Improved loop estimators for the uniform and staggered susceptibility

1. Model and conventions

An estimator is a quantity, computed from each Monte Carlo sample, whose average is the observable sought. We derive estimators for two spin susceptibilities that use the shapes of closed loops in space and imaginary time, with the spin directions averaged out analytically. There are four premises.

(a) Each of a finite number N of sites carries a spin 1/2. Spin operators are dimensionless, so S^z has the eigenvalues ±1/2.

(b) The lattice is bipartite: the sites split into two sets A and B, and each of the N_b bonds joins an A site to a B site. We set η_i = +1 on A and η_i = −1 on B.

(c) Every bond b = (i, j) has the same isotropic antiferromagnetic exchange energy J > 0.

(d) The system is in thermal equilibrium at β = 1/(k_B T), and the susceptibilities are taken at zero field.

With a uniform probe field h_u and a staggered probe field h_s, both measured as energies, the Heisenberg Hamiltonian is

H = J Σ_b S_i·S_j − h_u M − h_s M_s.   (1)

Here M = Σ_i S_i^z is the magnetization and M_s = Σ_i η_i S_i^z is the staggered magnetization. The partition function is Z = Tr e^(−βH). The cyclic property of the trace gives ∂ln Z/∂h_u = β⟨M⟩ and ∂ln Z/∂h_s = β⟨M_s⟩. The susceptibilities per site, defined as the slopes of ⟨M⟩/N and ⟨M_s⟩/N against their own fields, are therefore

χ_u = (1/(Nβ)) ∂²ln Z/∂h_u²,   χ_s = (1/(Nβ)) ∂²ln Z/∂h_s²,   (2)

evaluated at h_u = h_s = 0. Both have the dimension of inverse energy.

2. Making the weights nonnegative

To sample Z we write it as a sum of nonnegative terms. In terms of raising and lowering operators, one bond is

S_i·S_j = S_i^z S_j^z + (1/2)(S_i^+ S_j^− + S_i^− S_j^+).

Let U be the product of 2S_i^z over all B sites. This operator is unitary and is its own inverse. It reverses the signs of S^+ and S^− on B and leaves every S^z unchanged, so transforming H with it changes neither Z nor M nor M_s. By premise (b) each bond has one end on B, and the spin-exchange term of every bond changes sign:

U (S_i·S_j) U = 1/4 − V_b/2,
V_b = (|↑↓⟩ + |↓↑⟩)(⟨↑↓| + ⟨↓↑|).   (3)

Indeed, both sides have the diagonal element 1/4 for parallel spins, the diagonal element −1/4 for antiparallel spins, and the element −1/2 between ↑↓ and ↓↑. A matrix element of V_b equals 1 if the two spins are antiparallel in both the initial and the final state, and 0 otherwise.

3. The sum over graphs and spin histories

The transformed Hamiltonian is JN_b/4 − F − (J/2) Σ_b V_b, where F = h_u M + h_s M_s is diagonal in the S^z basis. We expand the exponential in the V_b with the Dyson series, which converges absolutely for finite matrices:

Z = C Σ_n (J/2)^n Σ_(b_1…b_n) ∫ dτ_1…dτ_n
    Tr[e^((β−τ_n)F) V_(b_n) … e^((τ_2−τ_1)F) V_(b_1) e^(τ_1 F)].   (4)

The constant is C = exp(−βJN_b/4), the order n runs from 0 to infinity, and the integral covers 0 < τ_1 < … < τ_n < β. The variable τ is called imaginary time and has the dimension of inverse energy. The trace identifies τ = β with τ = 0, so each site has a circular time line of length β. We call the direction of increasing τ upward.

A factor V_b at a time τ is a vertex, and a list of vertices with their bonds and times is a graph G. We abbreviate the sums and integrals in (4), including the factor (J/2)^n, by ∫dG.

Now insert a complete set of S^z states between the factors. Each term becomes a spin history, a set of periodic functions s_i(τ) = ±1/2 that are constant between the vertices touching site i. By (3) the product of vertex elements is 1 if, at every vertex, the two spins are opposite just below it and opposite just above it. We call such a history allowed; all others have weight zero. The diagonal exponentials combine to give

Z = C ∫dG Σ_(allowed histories) exp(h_u I_u + h_s I_s),   (5)

where

I_u = ∫ dτ Σ_i s_i(τ),   I_s = ∫ dτ Σ_i η_i s_i(τ),

with τ running from 0 to β. At zero field, (5) defines a probability distribution over graphs and histories. Reversing all spins turns an allowed history into an allowed history and changes the signs of I_u and I_s, so both have zero mean. Differentiating twice as in (2) then gives

χ_u = ⟨I_u²⟩/(Nβ),   χ_s = ⟨I_s²⟩/(Nβ).   (6)

These are the plain estimators, which use one history per sample. Since a vertex conserves the sum of its two spins, M is the same at all times and I_u = βM.

4. From histories to loops

Cut the time line of each site at the vertices that touch it. At every vertex, join the two segments that arrive from below to each other, and join the two segments that leave above to each other. Each segment end now has one partner, so the segments form closed loops, also called clusters. A site without vertices forms a loop by itself. The loops, and their number N_L, are fixed by G.

The rule for an allowed history says that joined segments carry opposite spins. Joined segments also lie on opposite sublattices. The product

σ_l = 2η_i s_i(τ) = ±1

therefore has the same value everywhere on loop l. Conversely, any choice of one sign σ_l per loop satisfies the rule at every vertex. A graph thus has 2^(N_L) allowed histories, all of equal weight at zero field. Changing the sign of one σ_l is called flipping that loop.

Traverse each loop upward on A sites and downward on B sites. This rule is consistent, because every junction reverses the time direction and changes the sublattice together. With Δτ > 0 the duration of a segment, define

L_l = Σ_(segments of l) Δτ,   w_l = (1/β) Σ_(segments of l) η_i Δτ.   (7)

L_l is the imaginary-time length of the loop; the junctions add no length. The loops cover all time lines once, so Σ_l L_l = Nβ.

The quantity βw_l is the net displacement in time during one traversal. Because the loop closes, w_l is an integer, the temporal winding number. It equals the number of upward crossings minus the number of downward crossings of any fixed time that holds no vertex. In other words, w_l is the sum of η_i over the sites that the loop occupies at that time.

On loop l the spin is s_i = η_i σ_l/2, and η_i² = 1. Splitting the integrals I_u and I_s into their loop contributions gives

I_u = (β/2) Σ_l σ_l w_l,   I_s = (1/2) Σ_l σ_l L_l.   (8)

5. Averaging over all flips

Insert (8) into (5). The exponential factorizes over loops, and each sum over σ_l = ±1 gives a hyperbolic cosine:

Z = C ∫dG Π_l 2cosh[(βh_u w_l + h_s L_l)/2].   (9)

At zero field the probability of a graph is therefore

P(G) dG = 2^(N_L) dG/Y,   Y = ∫dG 2^(N_L) = Z/C.   (10)

For a given graph the signs are independent, and each is +1 or −1 with probability 1/2. The average of σ_l σ_k at fixed G is then 1 for l = k and 0 for l ≠ k. When we square (8) and average over the signs, all cross terms drop out:

mean of I_u² at fixed G = (β²/4) Σ_l w_l²,
mean of I_s² at fixed G = (1/4) Σ_l L_l².

Averaging next over graphs and using (6) gives the improved estimators

χ_u = (β/(4N)) ⟨Σ_l w_l²⟩,   (11)

χ_s = (1/(4Nβ)) ⟨Σ_l L_l²⟩.   (12)

The brackets now denote the average with P(G). Under premises (a) to (d) these equations hold for any N and any positive temperature. One evaluation accounts for all 2^(N_L) histories of the graph.

Two consequences follow at once. From (7), L_l ≥ β|w_l| for each loop, so χ_s ≥ χ_u. For J → 0 the graph is empty and has N loops with L_l = β and |w_l| = 1. Both formulas then give β/4, the Curie law of a free spin 1/2.

6. The gain in variance

Let I = Σ_l σ_l a_l, with coefficients a_l fixed by the graph. The choices a_l = βw_l/2 and a_l = L_l/2 give the two integrals in (8). Then

I² = Σ_l a_l² + 2 Σ_(l<k) σ_l σ_k a_l a_k.

The first sum is the improved estimator, apart from its prefactor. The products σ_l σ_k of different pairs are uncorrelated and have unit variance, so the second term has the variance 4 Σ_(l<k) a_l² a_k² at fixed G. The law of total variance gives

Var(I²) = Var(Σ_l a_l²) + 4 ⟨Σ_(l<k) a_l² a_k²⟩.   (13)

The last term is nonnegative. Per sample, the improved estimator has the same mean as the plain one and a variance that is no larger.

7. Sampling all loops or a single loop

The zero-field distribution (5) is preserved by two alternating steps, because each draws from one of its conditional distributions.

Step 1: draw the graph for a given history. A vertex must stand wherever two spins exchange their values. Further vertices may stand wherever the two spins of a bond are antiparallel, each with the weight (J/2)dτ. These weights define a Poisson process of rate J/2 on the antiparallel intervals.

Step 2: draw the history for the given graph, by flipping each loop with probability 1/2.

Every graph can be reached in this way. Step 2 can set all σ_l = +1, which makes every bond antiparallel at all times, and from that history step 1 can produce any graph.

Single-cluster sampling replaces step 2. Choose a site and a time uniformly at random, and flip the loop through that point. The point falls on loop l with probability L_l/(Nβ). This probability is the same before and after the flip, and the two histories have equal weight. The move thus satisfies detailed balance and preserves the same distribution.

Write ⟨…⟩₁ for the equilibrium average over the loops selected in this way. For any loop property f,

⟨f⟩₁ = (1/(Nβ)) ⟨Σ_l L_l f_l⟩.   (14)

Choosing f = L reproduces the sum in (12), and choosing f = w²/L reproduces the sum in (11). Hence

χ_s = ⟨L⟩₁/4,   χ_u = (β²/4) ⟨w²/L⟩₁.   (15)

The mean length in (15) is weighted by length: the random choice of a point supplies one of the two factors L_l in (12).

8. Analytic check on two spins

For N = 2 and one bond, the sum over graphs can be done by hand. Put x = βJ.

The empty graph has two loops with L = β and w = ±1, and its weight is 4. A graph with n ≥ 1 vertices cuts the time circle into n arcs. Each arc carries one loop, which runs up one site and down the other, so w = 0 and L is twice the duration of the arc. The ordered time integral is β^n/n!, and these graphs have the total weight (x/2)^n 2^n/n! = x^n/n!. Summing over n gives

Y = 4 + (e^x − 1) = 3 + e^x,   ⟨Σ_l w_l²⟩ = 8/Y.

At fixed n the vertex times are independent and uniform. The arc following a given vertex exceeds a fraction u of the circle with probability (1 − u)^(n−1). Its mean squared fraction is the integral of 2u(1 − u)^(n−1) from 0 to 1, which is 2/(n(n + 1)). The n loops therefore have a mean Σ_l L_l² of 8β²/(n + 1). The empty graph contributes its weight 4 times 2β², which supplies the n = 0 term of the series

⟨Σ_l L_l²⟩ = (8β²/Y) Σ_(n≥0) x^n/(n + 1)! = 8β²(e^x − 1)/(xY).

Equations (11) and (12) now give

χ_u = β/(3 + e^x),   χ_s = (e^x − 1)/(J(3 + e^x)).   (16)

For comparison, second-order perturbation theory gives the susceptibility of O = M or M_s, whose zero-field means vanish, from the zero-field eigenstates p and q:

χ = (1/(NZ)) Σ_(p,q) |⟨p|O|q⟩|² (e^(−βE_p) − e^(−βE_q))/(E_q − E_p).   (17)

For equal energies the fraction is replaced by βe^(−βE_p). Two spins have a singlet at −3J/4 and a triplet at J/4. The operator M has the values ±1 on two of the triplet states and 0 on the other two states. The operator M_s connects the singlet to the third triplet state with matrix element 1. Inserting these in (17) reproduces both results in (16).

The same weights give ⟨N_L⟩ = (8 + xe^x)/Y. The mean length with all loops counted equally is 2β/⟨N_L⟩, which tends to 2/J as x → ∞. The length-weighted mean ⟨L⟩₁ = 4χ_s tends to 4/J. Using the unweighted mean in (15) would give half the correct χ_s in this limit.

9. Numerical illustration: a closed chain at low temperature

Take a model of a closed chain of donors in a semiconductor, each holding one localized spin 1/2. We assume N = 4 sites and an exchange energy J = 1 meV, so all the numbers below belong to this model. At k_B T/J = 0.1 the temperature is 1.16 K, x = βJ = 10, and β = 10 meV⁻¹.

In a ring of four, each A site is bonded to each B site. At zero field H = J S_A·S_B, where S_A and S_B are the total spins of the two sublattices. With S the total spin, the energies are

E = (J/2)[S(S + 1) − S_A(S_A + 1) − S_B(S_B + 1)].

For S_A = S_B = 1 there is a singlet at −2J, a triplet at −J and a quintet at J. The remaining seven states have zero energy and form two triplets and a singlet. Since C = e^(−x),

Y = e^(3x) + 3e^(2x) + 7e^x + 5.

The sum of M² over a triplet is 2, and over the quintet it is 10. Equation (17) gives

χ_u = β(2e^(2x) + 4e^x + 10)/(4Y).   (18)

For M_s = S_A^z − S_B^z we use the Clebsch–Gordan coefficients of two spins 1. The squared matrix elements, summed over the states of each pair of levels, are 8/3 between S = 0 and S = 1, and 10/3 between S = 1 and S = 2. The other elements in this sector vanish. In the two zero-energy triplets M_s = ±M, and their squared elements add up to 4. Each pair of different levels occurs twice in (17), and the two gaps are J and 2J, so

χ_s = [(16/3)(e^(3x) − e^(2x)) + (10/3)(e^(2x) − 1) + 4xe^x]/(4JY).   (19)

The values are χ_u = 2.27 × 10⁻⁴ meV⁻¹ and χ_s = 1.33 meV⁻¹. Through (11), (12) and (15) they fix the loop statistics:

⟨Σ_l w_l²⟩ = 4Nχ_u/β = 3.63 × 10⁻⁴,
⟨Σ_l L_l²⟩ = 4Nβχ_s = 213 meV⁻²,
⟨L⟩₁ = 4χ_s = 5.33 meV⁻¹.

A single-cluster move thus flips, on average, 13.3 percent of the total length Nβ.

The susceptibilities per site, (18) and (19), are plotted against k_B T/J for the ring of four with J = 1 meV. At high temperature nearly every loop is a single time line with L = β and |w| = 1, and both approach the Curie law β/4. On cooling, χ_u passes through a maximum and falls toward zero as winding loops become rare, while χ_s = ⟨L⟩₁/4 rises and levels off at 4/(3J).

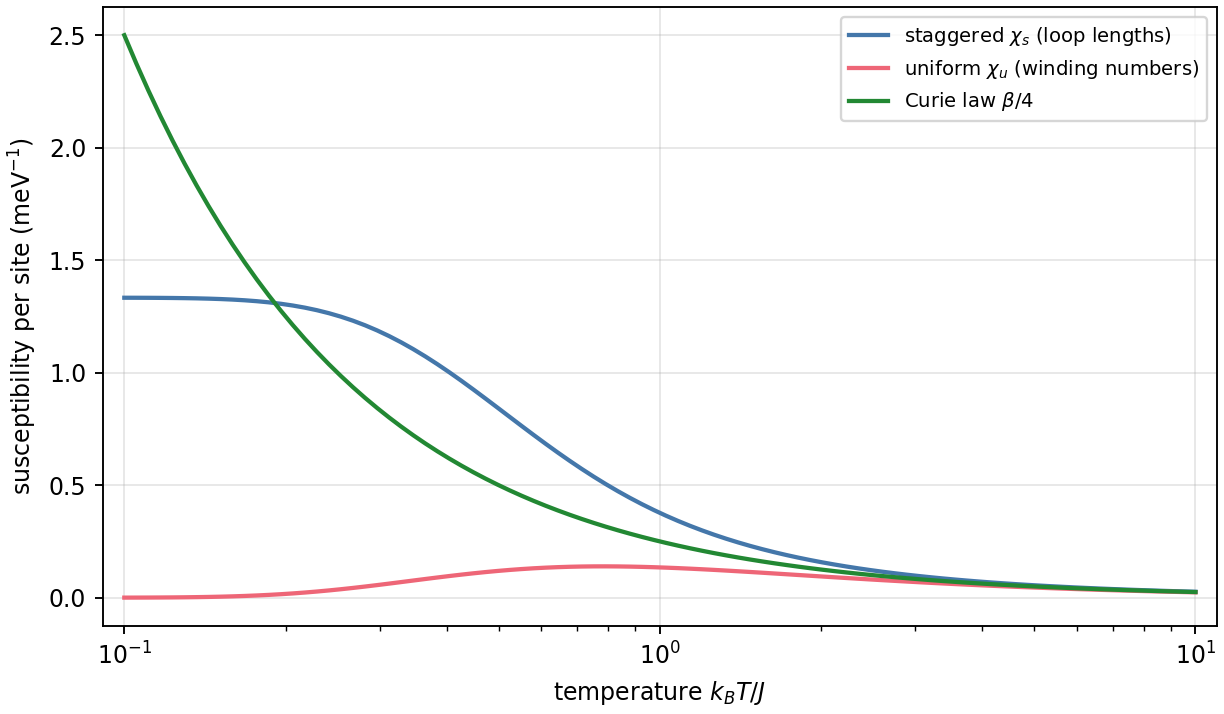

To find the gain in variance, write W = Σ_l w_l². The empty graph has W = 4 and the probability P_4 = 16/Y. In any other graph, count the windings just above a vertex. The two sites of that vertex lie on the same loop and cancel. The other two sites contribute +1 and −1, giving W = 0 if they share a loop and W = 2 if they do not. The probability of W = 2 follows from ⟨W⟩ = 2P_2 + 4P_4:

P_2 = 1.82 × 10⁻⁴,   P_4 = 1.50 × 10⁻¹².

About one graph in 5500 has winding loops, and these graphs carry the whole uniform susceptibility.

Apart from the common factor β/N, the improved estimator of χ_u is W/4 and the plain one is M². The probabilities above, together with (13) for a_l = w_l/2, give

Var(W/4) = P_2/4 + P_4 − ⟨W⟩²/16 = 4.54 × 10⁻⁵,
Var(M²) = Var(W/4) + P_2/4 + 3P_4/2 = 9.08 × 10⁻⁵.

The ratio of the two variances is 2.00. For this ring, the improved estimator reaches a given statistical error in χ_u with about half as many independent samples as the plain one.